APPENDIX: LIMITS AND SCALING OF THE CAPACITANCE OF A DISPLACED PILLAR IN A CAPACITOR HOLE

1. Geometry and conventions

A conducting pillar of radius a stands in a conducting hole of radius b > a. A homogeneous, linear dielectric of permittivity ε fills the space between them. The centred gap is t = b − a, and the axis of the pillar is displaced by e, with 0 ≤ e < t. The narrowest gap is d = t − e. Capacitance per length is written C′, and the pillar is at potential V relative to the hole.

A bent pillar is described by horizontal sections that remain circles of radius a, with their centres displaced by

e(z) = e_top z/H,  0 ≤ z ≤ H.

No electric flux crosses the planes z = 0 and z = H. The abbreviations are

s = e/t,  S = e_top/t,  q = t/√(ab).

Here s is the displacement at one height, S its value at the top, and q measures curvature.

2. The section capacitance

Place line charges λ at x = c and −λ at x = −c. With r₊ and r₋ the distances to these lines, the potential is λτ/(2πε), where τ = ln(r₋/r₊). A curve of constant τ > 0 is a circle of radius c/sinh τ centred at x = c coth τ. Let the pillar be the circle τ = τ₁ and the hole the circle τ = τ₂ < τ₁. Both enclose the positive line, and neither encloses the negative one. The space between them is therefore free of charge, and the pillar carries λ per length.

The centres lie at x₁ = c coth τ₁ and x₂ = c coth τ₂, so that x₁² = a² + c², x₂² = b² + c² and e = x₂ − x₁. It follows that

(a² + b² − e²)/(2ab) = (x₁x₂ − c²)/(ab) = cosh(τ₁ − τ₂).

Writing u = τ₁ − τ₂, the voltage is V = λu/(2πε), and

C′ = 2πε/u,  cosh u = (a² + b² − e²)/(2ab).   (1)

At e = 0 this gives u₀ = ln(b/a). Since u falls as e grows, any displacement short of contact raises C′.

3. Dimensional analysis

The ratio C′/ε is dimensionless and can depend on a, b and e through two length ratios at most. Equation (1) reduces these to one. Subtracting 1 from cosh u and using cosh u − 1 = 2 sinh²(u/2) gives

u = 2 arsinh(w/2),  w² = (t² − e²)/(ab) = q²(1 − s²).   (2)

Two sections with equal w have equal C′/ε, even if their radii and displacements differ.

If each height contributes its section capacitance, the total is C = ∫ C′(e(z)) dz. With z = Hx and C₀ = 2πεH/ln(b/a), the pillar factor is

G(S, q) = C/C₀ = ∫₀¹ arsinh(q/2) / arsinh[(q/2)√(1 − S²x²)] dx.   (3)

Height cancels from G. Scaling all lengths by κ multiplies C by κ and leaves G unchanged; scaling the horizontal lengths alone leaves both C and G unchanged.

4. What the slope adds

The section fields also bound the capacitance of the sloping pillar. Their displacement field has no vertical component, is free of divergence and carries the charge ∫ C′V dz. Thomson's principle, applied to this field, gives C ≥ ∫ C′ dz.

For an upper bound, use the section potentials as a trial potential in Dirichlet's principle. The added energy comes from their vertical derivative. In the thin-gap limit the local gap is g = t − e(z) cos θ, where θ is measured from the direction of displacement, and the potential is Vy/g at distance y from the hole wall. Across the gap,

∫₀^g (∂φ/∂z)² dy = V²(∂g/∂z)²/(3g),

whereas the gradient across the gap contributes V²/g. Since |∂g/∂z| ≤ e_top/H,

∫ C′ dz ≤ C ≤ [1 + (e_top/H)²/3] ∫ C′ dz   (4)

to leading order in q. The slope correction is thus at most quadratic in e_top/H. Below, C denotes the sum over sections.

5. Small and large gaps

Thin gap, w ≪ 1. Expanding (2) gives u = w − w³/24 + …, hence

C′ = (2πε/w)(1 + w²/24 + …).   (5)

Dividing by the centred value at the same q,

C′(e)/C′(0) = (1 − s²)^(−1/2) [1 − q²s²/24 + O(q⁴)].   (6)

The leading factor is also an upper bound at any q. The function arsinh(y)/y decreases for y > 0, so arsinh(q/2)/arsinh(kq/2) < 1/k for 0 < k < 1; the choice k = √(1 − s²) proves the bound.

Thin pillar, a ≪ b − e. Here w is large. Expanding (1) at fixed b and e gives

u = ln[(b² − e²)/(ab)] − a²e²/(b² − e²)² + O(a⁴).   (7)

The power-law dependence on gap has become logarithmic. With E = e_top/b fixed below 1 and ln(b/a) ≫ 1, averaging the first correction over height yields

G − 1 ≈ {2 − [(1 + E) ln(1 + E) − (1 − E) ln(1 − E)]/E}/ln(b/a).   (8)

For small E this becomes E²/(3 ln(b/a)). If E approaches 1 after the thin-pillar limit has been taken, the numerator approaches 2 − 2 ln 2.

Crossover. The function arsinh(w/2) has branch points at w = ±2i. Its expansion about w = 0 therefore converges for w < 2, and its expansion at large w, after separation of the logarithm, converges for w > 2. The boundary w = 2 means t² − e² = 4ab. For a centred pillar this is b/a = 3 + 2√2. Because displacement reduces w, a section that lies on the thin side when centred stays there when displaced.

6. Small displacement

For any ratio b/a, expanding cosh u = cosh u₀ − e²/(2ab) with sinh u₀ = (b² − a²)/(2ab) gives u = u₀ − e²/(b² − a²) + O(e⁴). Thus

C′(e)/C′(0) = 1 + e²/[(b² − a²) ln(b/a)] + O(e⁴).   (9)

The linear term is absent because reversing the displacement leaves the section unchanged up to a reflection. Averaging e² over the linear profile introduces a factor 1/3:

G = 1 + e_top²/[3(b² − a²) ln(b/a)] + O(e_top⁴).   (10)

In the thin-gap limit the two series are

section: 1 + s²/2 + 3s⁴/8 + …
pillar: 1 + S²/6 + 3S⁴/40 + …

The added capacitance is then, to leading order,

C − C₀ = πε√(ab) H e_top²/(3t³).   (11)

At fixed √(ab), H and e_top, it scales as t⁻³, while C₀ scales as t⁻¹. The upper half of the pillar supplies 7/8 of this addition, since the integrand is proportional to z².

Two crossovers follow. First, let the next displacement term be a fraction η of the leading one. This occurs at s = √(4η/3) for a section and at S = √(20η/9) for the pillar. Second, compare the displacement term s²/2 with the curvature term q²/24 of a centred section. They are equal at

e = t²/√(12ab).   (12)

Below this displacement, curvature changes the flat-gap estimate 2πε√(ab)/t more than displacement does, to leading order in both terms.

7. Approach to contact

Put e = t − d with d ≪ t and td ≪ ab. Then w² = d(2t − d)/(ab), and

C′ = 2πε √[ab/(2td)] [1 + d/(4t) + td/(12ab) + …].   (13)

The section capacitance diverges as d^(−1/2). This singularity is integrable over height, so the bent pillar has a finite limit as its top approaches contact.

In the thin-gap limit, integration of (6) gives

G = arcsin(S)/S − (q²/48)[arcsin(S) − S√(1 − S²)]/S + O(q⁴).   (14)

With δ = 1 − S, the first term becomes

arcsin(S)/S = π/2 − √(2δ) + πδ/2 + O(δ^(3/2)).   (15)

At contact, approached from below, G tends to π/2 − πq²/96 + O(q⁴).

The leading small-displacement and near-contact forms locate the crossover in displacement. For a section, 1 + s²/2 meets 1/√[2(1 − s)] at s = 0.664. For the pillar, 1 + S²/6 meets π/2 − √[2(1 − S)] at S = 0.906. Averaging over height moves the crossover closer to contact.

The crossover for the pillar is illustrated by plotting its two leading forms against S, together with the full thin-gap factor arcsin(S)/S, all in the limit q → 0. Each form joins the full curve at its own end of the range. Where they meet, both give 1.14, below the full value of 1.25.

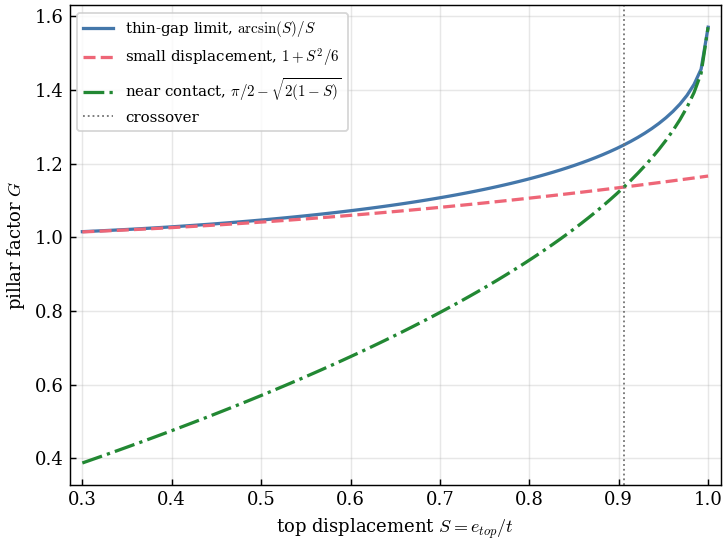

8. Field at the narrowest point

Let σ be the angle subtended at a field point by the two line charges. The law of cosines gives

|E| = [λ/(2πε)] 2c/(r₊r₋) = [λ/(2πε)](cosh τ − cos σ)/c.

The maximum in the dielectric lies at τ = τ₁ and σ = π: on the pillar, facing the narrowest gap. Substituting τ₁ and c,

E_max = [V/(au)] √{(t + e)(a + b − e)/[(t − e)(a + b + e)]}.   (16)

As d tends to zero, E_max d/V tends to 1 for any fixed b/a. The peak field thus diverges as d⁻¹, faster than the section capacitance.

Let F be the value of (16) at the top divided by its centred value at the same voltage. If the peak field is held fixed, the voltage changes by 1/F and the stored charge by G/F. The section factor increases with e, so G cannot exceed its value u₀/u at the top. Therefore

G/F ≤ √{(t − e_top)(a + b + e_top)/[(t + e_top)(a + b − e_top)]} < 1   (17)

for 0 < e_top < t. The last inequality follows because the numerator minus the denominator under the root is −4ae_top. Bending raises the capacitance but lowers the charge stored at a prescribed peak field.

9. Numbers for a bent pillar in a 6 nm gap

The model takes an assumed pillar radius a = 12 nm, an assumed height H = 1000 nm and an assumed relative permittivity of 40. The hole radius is then b = 18 nm, and q = 0.408. The centred pillar has

C₀ = 5.49 × 10⁻¹⁵ F.

The four top displacements in the table are also assumed. The factors G and F come from (3) and (16); arcsin(S)/S is the thin-gap limit of G.

e_top (nm) | S | narrowest gap (nm) | u₀/u at top | G | arcsin(S)/S | F | G/F
1.5 | 0.250 | 4.50 | 1.03 | 1.011 | 1.011 | 1.27 | 0.797
3 | 0.500 | 3 | 1.15 | 1.047 | 1.047 | 1.81 | 0.580
4.5 | 0.750 | 1.50 | 1.51 | 1.129 | 1.131 | 3.43 | 0.330
5.4 | 0.900 | 0.600 | 2.28 | 1.241 | 1.244 | 8.29 | 0.150

At e_top = 3 nm the pillar gains 2.56 × 10⁻¹⁶ F, or 4.66 percent, while the peak field at constant voltage is multiplied by 1.81. At e_top = 5.4 nm, equation (14) gives G = 1.2414, compared with 1.2414 from the integral (3). The slope term (e_top/H)²/3 in (4) is then 9.72 × 10⁻⁶.

As the top approaches contact, the integral tends to G = 1.565. The capacitance gain therefore has the finite limit 56.5 percent, although the peak field has no finite limit.

The curvature and displacement terms of a section are equal at e = 0.707 nm, by (12). For an assumed tolerance η = 0.1, the quadratic displacement law reaches its stated crossover at e = 2.19 nm for a section and at e_top = 2.83 nm for the bent pillar. The crossover toward contact lies at e = 3.99 nm for a section and at e_top = 5.43 nm for the pillar. The corresponding narrowest gaps are 2.01 nm and 0.565 nm.

10. Summary of scaling

Regime | section capacitance or pillar factor
thin gap, centred | C′ ≈ 2πε√(ab)/t
thin gap, displaced | C′ ≈ 2πε√(ab)/√(t² − e²)
thin pillar, a ≪ b − e | C′ ≈ 2πε/ln[(b² − e²)/(ab)]
near contact, d ≪ t and td ≪ ab | C′ ≈ 2πε√[ab/(2td)]
bent pillar, thin gap | G ≈ arcsin(S)/S
bent pillar, thin gap and S ≪ 1 | G ≈ 1 + S²/6
bent pillar, thin gap and S → 1 | G → π/2

These forms follow from smooth circular sections, a homogeneous linear dielectric and no flux through the end planes. The pillar factors also use a linear displacement profile and the sum over sections.